# Can oxide, nitride, carbide and carbon coexist at reduced pressure?

**Question.** I heat a film stack that contains SiO₂, Si₃N₄, SiC and free carbon to 1500 K, in CO and N₂ at reduced pressure. Can all four solids be in equilibrium? If so, do they need a certain total pressure, a certain gas mixture, or both? And what happens to the stack if I miss the right values?

---

**Answer.** At a fixed temperature the four solids need one value of the CO pressure and one value of the N₂ pressure, so both the total pressure and the mixture are fixed. The problems below derive this pair, show what surrounds it, and end with your stack.

**Premises and conventions**

- M is one metal or semiconductor element. Its solids are written per M atom: $\mathrm{MO}_x$, $\mathrm{MN}_y$ and $\mathrm{MC}_z$, with $x,y,z>0$.
- Every solid is pure and stoichiometric, and its chemical potential depends on $T$ alone. Free carbon is present throughout.
- The gas is ideal and consists of CO and N₂, with $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$ and $p^\circ=$ 100 kPa.
- The candidate solids are the three compounds and carbon. Problem 5 admits further ones.
- $\Delta G^\circ$ is products minus reactants, per mole of reaction as written, and $K=\exp(-\Delta G^\circ/RT)$.

## Problem 1: oxide against carbide

*Balance the reaction of $\mathrm{MO}_x$ with carbon to $\mathrm{MC}_z$ and CO. At which CO pressure do oxide, carbide and carbon coexist, and which way does the reaction run on either side?*

**Solution.** The $x$ oxygen atoms leave as $x$ CO, which takes $x$ carbon atoms. The carbide takes another $z$:

$$\mathrm{MO}_x+(x+z)\,\mathrm{C}=\mathrm{MC}_z+x\,\mathrm{CO}.\tag{a}$$

The solids contribute their standard potentials, so the Gibbs energy change per mole of reaction is

$$\Delta G_a=\Delta G_a^\circ+xRT\ln\frac{p_\mathrm{CO}}{p^\circ}.$$

Equilibrium requires $\Delta G_a=0$, that is $(p_\mathrm{CO}/p^\circ)^x=K_a$. Hence

$$p_\mathrm{CO}^*=p^\circ K_a^{1/x}.$$

Inserting this value back gives

$$\Delta G_a=xRT\ln\frac{p_\mathrm{CO}}{p_\mathrm{CO}^*}.$$

Below $p_\mathrm{CO}^*$ the change is negative and carbon turns oxide into carbide. Above it the reaction runs backwards, and CO oxidises the carbide. The N₂ pressure does not enter.

## Problem 2: nitride against carbide

*Do the same for $\mathrm{MN}_y$. Does the answer depend on whether the nitride is written per M atom or per larger formula unit?*

**Solution.** The $y$ nitrogen atoms leave as $y/2$ molecules:

$$\mathrm{MN}_y+z\,\mathrm{C}=\mathrm{MC}_z+\frac y2\,\mathrm{N_2}.\tag{b}$$

The equilibrium condition is $(p_{\mathrm{N_2}}/p^\circ)^{y/2}=K_b$, so

$$p_{\mathrm{N_2}}^*=p^\circ K_b^{2/y},\qquad
\Delta G_b=\frac y2RT\ln\frac{p_{\mathrm{N_2}}}{p_{\mathrm{N_2}}^*}.$$

Below $p_{\mathrm{N_2}}^*$ carbon turns nitride into carbide. Above it N₂ turns carbide into nitride and carbon.

If the reaction is multiplied by $m$, its Gibbs energy is multiplied by $m$ and its constant becomes $K_b^m$. The exponent of the pressure becomes $my/2$. The pressure is then $p^\circ(K_b^m)^{2/(my)}$, which is the same value. The constant and the exponent must belong to the same written reaction.

## Problem 3: oxide against nitride

*Find the line in the $(p_\mathrm{CO},p_{\mathrm{N_2}})$ plane on which oxide, nitride and carbon coexist. Where does it meet the two lines found so far?*

**Solution.** Subtracting (b) from (a) removes the carbide:

$$\mathrm{MO}_x+x\,\mathrm{C}+\frac y2\,\mathrm{N_2}=\mathrm{MN}_y+x\,\mathrm{CO}.\tag{c}$$

Gibbs energies subtract, so the constants divide:

$$\frac{(p_\mathrm{CO}/p^\circ)^x}{(p_{\mathrm{N_2}}/p^\circ)^{y/2}}=\frac{K_a}{K_b}.$$

With $K_a=(p_\mathrm{CO}^*/p^\circ)^x$ and $K_b=(p_{\mathrm{N_2}}^*/p^\circ)^{y/2}$ this becomes

$$\frac{p_{\mathrm{N_2}}}{p_{\mathrm{N_2}}^*}=\left(\frac{p_\mathrm{CO}}{p_\mathrm{CO}^*}\right)^{2x/y}.$$

In a plot of $\ln p_{\mathrm{N_2}}$ against $\ln p_\mathrm{CO}$ this is a straight line of slope $2x/y$. It passes through $(p_\mathrm{CO}^*,p_{\mathrm{N_2}}^*)$, where the other two lines cross. The third equilibrium adds no new condition there, because its reaction is a combination of the first two.

## Problem 4: one point and three fields

*Show that the four solids coexist at this pressure pair and at no other. Which compound is stable elsewhere?*

**Solution.** Let the gas and the free carbon act as reservoirs. The cost of holding one mole of M in each compound, counting what is taken from or returned to the reservoirs, is

$$\begin{aligned}
\phi_O&=\mu_{\mathrm{MO}_x}+x\mu_\mathrm{C}-x\mu_\mathrm{CO},\\
\phi_N&=\mu_{\mathrm{MN}_y}-\tfrac y2\mu_{\mathrm{N_2}},\\
\phi_C&=\mu_{\mathrm{MC}_z}-z\mu_\mathrm{C}.
\end{aligned}$$

Moving one mole of M from one compound to another changes the Gibbs energy of solids and reservoirs together by the difference of the two $\phi$. The compound with the lowest $\phi$ is therefore stable, and compounds coexist when they share the lowest value.

Define $u=\ln(p_\mathrm{CO}/p_\mathrm{CO}^*)$ and $v=\ln(p_{\mathrm{N_2}}/p_{\mathrm{N_2}}^*)$. The differences are the negatives of $\Delta G_a$ and $\Delta G_b$:

$$\phi_O-\phi_C=-xRT\,u,\qquad \phi_N-\phi_C=-\frac y2RT\,v.$$

All three $\phi$ are equal if and only if $u=0$ and $v=0$. This proves the result:

$$\boxed{\;p_\mathrm{CO}=p^\circ K_a^{1/x}\quad\text{and}\quad p_{\mathrm{N_2}}=p^\circ K_b^{2/y}\;}$$

Around the point the plane divides into three fields:

| Stable with carbon | Condition |
|---|---|
| carbide | $u<0$ and $v<0$ |
| oxide | $u>0$ and $xu>yv/2$ |
| nitride | $v>0$ and $yv/2>xu$ |

The phase rule gives the same count. The components are M, O, N and C, and the phases are four solids and one gas, so $F=4-5+2=1$. Fixing $T$ uses up this freedom. An inert gas adds one component and one freedom, namely its own pressure. It leaves $p_\mathrm{CO}^*$ and $p_{\mathrm{N_2}}^*$ as they are.

## Problem 5: a further solid

*Suppose an oxynitride $\mathrm{MO}_{\alpha x}\mathrm{N}_{(1-\alpha)y}$ with $0<\alpha<1$ can form. Making one mole of it from $\alpha$ moles of oxide and $1-\alpha$ moles of nitride releases the Gibbs energy $\delta$. What becomes of the four-solid point? Can the element M itself appear?*

**Solution.** The composition and the potential of the oxynitride are the weighted means of those of oxide and nitride, apart from $-\delta$. Hence

$$\phi_{ON}=\alpha\phi_O+(1-\alpha)\phi_N-\delta.$$

If $\delta<0$, $\phi_{ON}$ lies above the lower of $\phi_O$ and $\phi_N$ at every pressure. The oxynitride then appears nowhere, and the point stands.

If $\delta>0$, then $\phi_{ON}=\phi_C-\delta$ at $u=v=0$. The oxynitride is more stable there than all three compounds, and the four solids are not in equilibrium. The point is replaced by two others, found by setting $\phi_{ON}=\phi_C$ together with $\phi_O=\phi_C$ or $\phi_N=\phi_C$:

- Oxide, oxynitride, carbide and carbon meet at $u=0$, $\;v=-\dfrac{2\delta}{(1-\alpha)yRT}$.
- Nitride, oxynitride, carbide and carbon meet at $v=0$, $\;u=-\dfrac{\delta}{\alpha xRT}$.

At the first point $\phi_N-\phi_C=\delta/(1-\alpha)>0$, so the nitride is absent. At the second $\phi_O-\phi_C=\delta/\alpha>0$, so the oxide is absent.

For the element, $\phi_M=\mu_M$, and

$$\phi_M-\phi_C=\mu_M+z\mu_\mathrm{C}-\mu_{\mathrm{MC}_z}.$$

This is minus the Gibbs energy of forming the carbide from M and carbon. If that formation energy is negative, the element is unstable beside free carbon at every CO and N₂ pressure.

## Problem 6: what the total pressure decides

*A flow of CO and N₂ has total pressure $P$ and N₂ mole fraction $X$. For which $X$ is the carbide stable? What happens at $P^*=p_\mathrm{CO}^*+p_{\mathrm{N_2}}^*$? Use the candidate solids of Problem 4.*

**Solution.** The partial pressures are $(1-X)P$ and $XP$. The carbide needs both to lie below their starred values:

$$1-\frac{p_\mathrm{CO}^*}{P}<X<\frac{p_{\mathrm{N_2}}^*}{P},\qquad 0\le X\le1.$$

Apart from the boundary values of $P$, there are four cases.

1. If $P$ is below both starred pressures, every mixture gives carbide.
2. If $P$ lies between the starred pressures, the carbide window reaches one end of the range of $X$. For $p_\mathrm{CO}^*<P<p_{\mathrm{N_2}}^*$ the carbide is stable at $X>1-p_\mathrm{CO}^*/P$ and the oxide at smaller $X$. For $p_{\mathrm{N_2}}^*<P<p_\mathrm{CO}^*$ the carbide is stable at $X<p_{\mathrm{N_2}}^*/P$ and the nitride at larger $X$.
3. If $P$ exceeds both but is below $P^*$, the carbide has a window of width $P^*/P-1$. Mixtures poorer in N₂ give oxide, and richer ones give nitride.
4. If $P>P^*$, no mixture gives carbide, since two pressures below their starred values cannot add up to $P$.

At $P=P^*$ the window has shrunk to $X^*=p_{\mathrm{N_2}}^*/P^*$, and this is the four-solid point. The right total pressure with a different mixture misses it.

In the fourth case oxide and nitride share a boundary. Put $p_\mathrm{CO}=s\,p_\mathrm{CO}^*$. The line of Problem 3 then gives

$$s\,p_\mathrm{CO}^*+s^{2x/y}\,p_{\mathrm{N_2}}^*=P.$$

The left side increases with $s$ and equals $P^*$ at $s=1$, so there is one root, and it exceeds 1.

## Problem 7: how the point moves with temperature

*Find the temperature derivative of both pressures and of $P^*$.*

**Solution.** The van 't Hoff relation $d\ln K/dT=\Delta H^\circ/RT^2$ holds for each reaction at fixed $p^\circ$. Therefore

$$\frac{d\ln p_\mathrm{CO}^*}{dT}=\frac{\Delta H_a^\circ}{xRT^2},\qquad
\frac{d\ln p_{\mathrm{N_2}}^*}{dT}=\frac{2\Delta H_b^\circ}{yRT^2},$$

and the sum obeys

$$\frac{dP^*}{dT}=\frac{1}{RT^2}\left(\frac{p_\mathrm{CO}^*\Delta H_a^\circ}{x}+\frac{2p_{\mathrm{N_2}}^*\Delta H_b^\circ}{y}\right).$$

If both reactions are endothermic, $P^*$ rises with $T$. At fixed $P$ there is then at most one temperature at which the four solids can meet, and heating beyond it opens the carbide window.

## Problem 8: the stack at 1500 K

*Apply the results to SiO₂, Si₃N₄, SiC and carbon at 1500 K. Which solid is stable at a total pressure of 8 kPa, and which at 20 kPa?*

**Solution.** Per silicon atom the nitride is $\mathrm{SiN}_{4/3}$, so $x=2$, $y=4/3$ and $z=1$. The reactions are

$$\mathrm{SiO_2}+3\,\mathrm{C}=\mathrm{SiC}+2\,\mathrm{CO},\qquad
\tfrac13\mathrm{Si_3N_4}+\mathrm{C}=\mathrm{SiC}+\tfrac23\,\mathrm{N_2}.$$

I use a model system with these formulas and with assumed, temperature-independent reaction enthalpies and entropies. The numbers below belong to this model. For your films, insert evaluated Gibbs energies in the same formulas.

| Reaction | Assumed $\Delta H^\circ$ (kJ/mol) | Assumed $\Delta S^\circ$ (J/(mol K)) | $\Delta G^\circ$ at 1500 K (kJ/mol) |
|---|---|---|---|
| (a) | 600 | 335 | 97.5 |
| (b) | 180 | 105 | 22.5 |

**The point.** With $RT=$ 12.5 kJ/mol the constants are $K_a=$ 4.03 × 10⁻⁴ and $K_b=$ 0.165. The pressures follow:

- $p_\mathrm{CO}^*=p^\circ K_a^{1/2}=$ 2.01 kPa
- $p_{\mathrm{N_2}}^*=p^\circ K_b^{3/2}=$ 6.68 kPa
- $P^*=$ 8.69 kPa, with N₂ fraction $X^*=$ 0.769

The point lies below the standard pressure, so the model's four solids meet at reduced pressure.

**Sensitivity.** Raising $\Delta G_a^\circ$ by $\varepsilon$ multiplies $p_\mathrm{CO}^*$ by $\exp(-\varepsilon/2RT)$. For $\varepsilon=$ 10 kJ/mol the factor is 0.670.

**At 8 kPa.** This pressure exceeds both starred values but is below $P^*$, which is the third case of Problem 6. The carbide window runs from $X=$ 0.749 to $X=$ 0.835. Three mixtures show the three outcomes:

| $X$ | $\phi_O-\phi_C$ (kJ/mol) | $\phi_N-\phi_C$ (kJ/mol) | Stable with carbon |
|---|---|---|---|
| 0.6 | −11.6 | 2.75 | SiO₂ |
| 0.8 | 5.65 | 0.355 | SiC |
| 0.9 | 22.9 | −0.624 | Si₃N₄ |

Keeping 8 kPa and changing the temperature, the four solids meet where $P^*(T)$ equals this pressure. That happens at 1494.5 K. Both assumed enthalpies are positive, so the window is open above this temperature.

**At 20 kPa.** This is above $P^*$, so no mixture stabilises SiC. Here $2x/y=3$, and the boundary between SiO₂ and Si₃N₄ follows from the cubic

$$s\,p_\mathrm{CO}^*+s^3p_{\mathrm{N_2}}^*=P.$$

Its root is $s=$ 1.37, which gives $p_\mathrm{CO}=$ 2.75 kPa and $p_{\mathrm{N_2}}=$ 17.2 kPa. The boundary is thus at $X=$ 0.862. Less N₂ gives SiO₂, and more gives Si₃N₄.

The upper limit of the SiO₂ field in $X$ is compared with the lower limit of the Si₃N₄ field as the total pressure varies, for the model without oxynitride at 1500 K. SiC is stable between the two curves, and this window closes at $P^*=$ 8.69 kPa, where the four solids meet. Above $P^*$ the curves coincide as the boundary between SiO₂ and Si₃N₄.

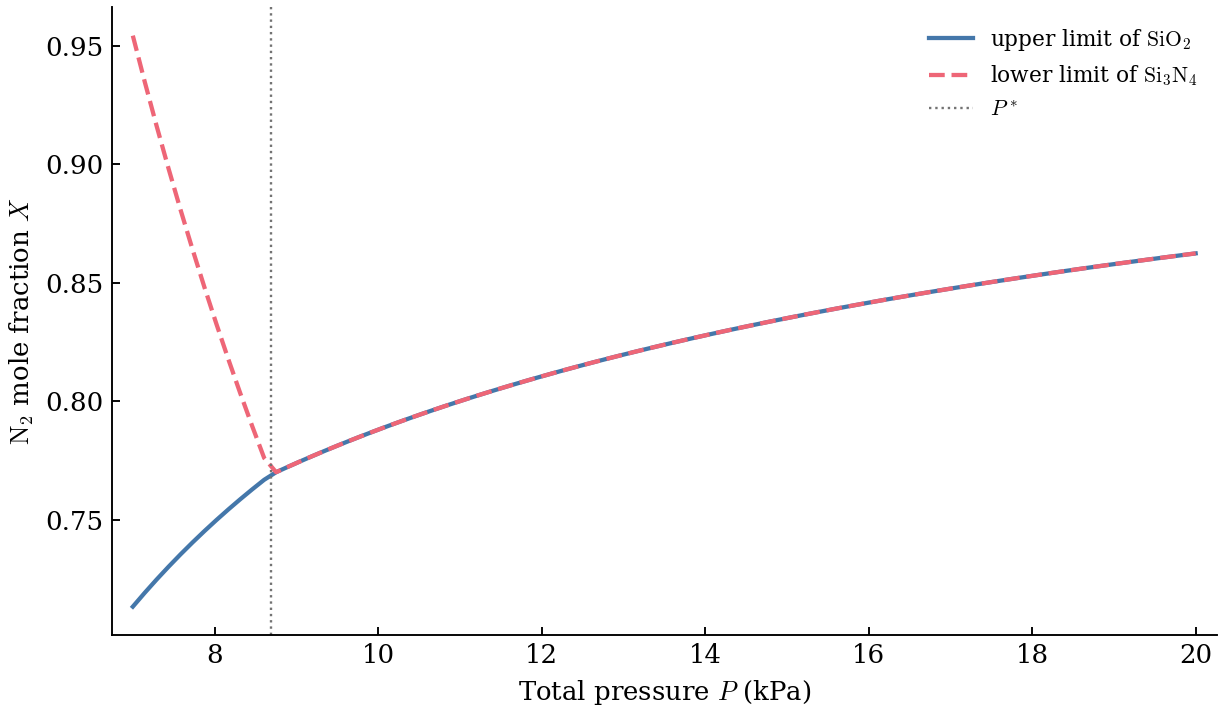

**If an oxynitride can form.** The compound Si₂N₂O is $\mathrm{SiO}_{1/2}\mathrm{N}$ per silicon atom, which means $\alpha=1/4$. Let its formation from oxide and nitride release an assumed $\delta=$ 5 kJ per mole of Si. By Problem 5 the four-solid point then disappears, and two points replace it:

| Solids in equilibrium | $p_\mathrm{CO}$ (kPa) | $p_{\mathrm{N_2}}$ (kPa) |
|---|---|---|
| SiO₂, Si₂N₂O, SiC, C | 2.01 | 3.00 |
| Si₃N₄, Si₂N₂O, SiC, C | 0.900 | 6.68 |

The mixture $X=$ 0.8 at 8 kPa, which gave SiC before, now has $\phi_{ON}-\phi_C=$ −3.32 kJ/mol. The negative sign means that Si₂N₂O replaces SiC there.

So the answer for your stack has two parts. Without an oxynitride of positive $\delta$, all four solids coexist at 1500 K when both partial pressures equal their starred values. With one, SiO₂ and Si₃N₄ react with each other, and no gas pressure keeps all four in equilibrium.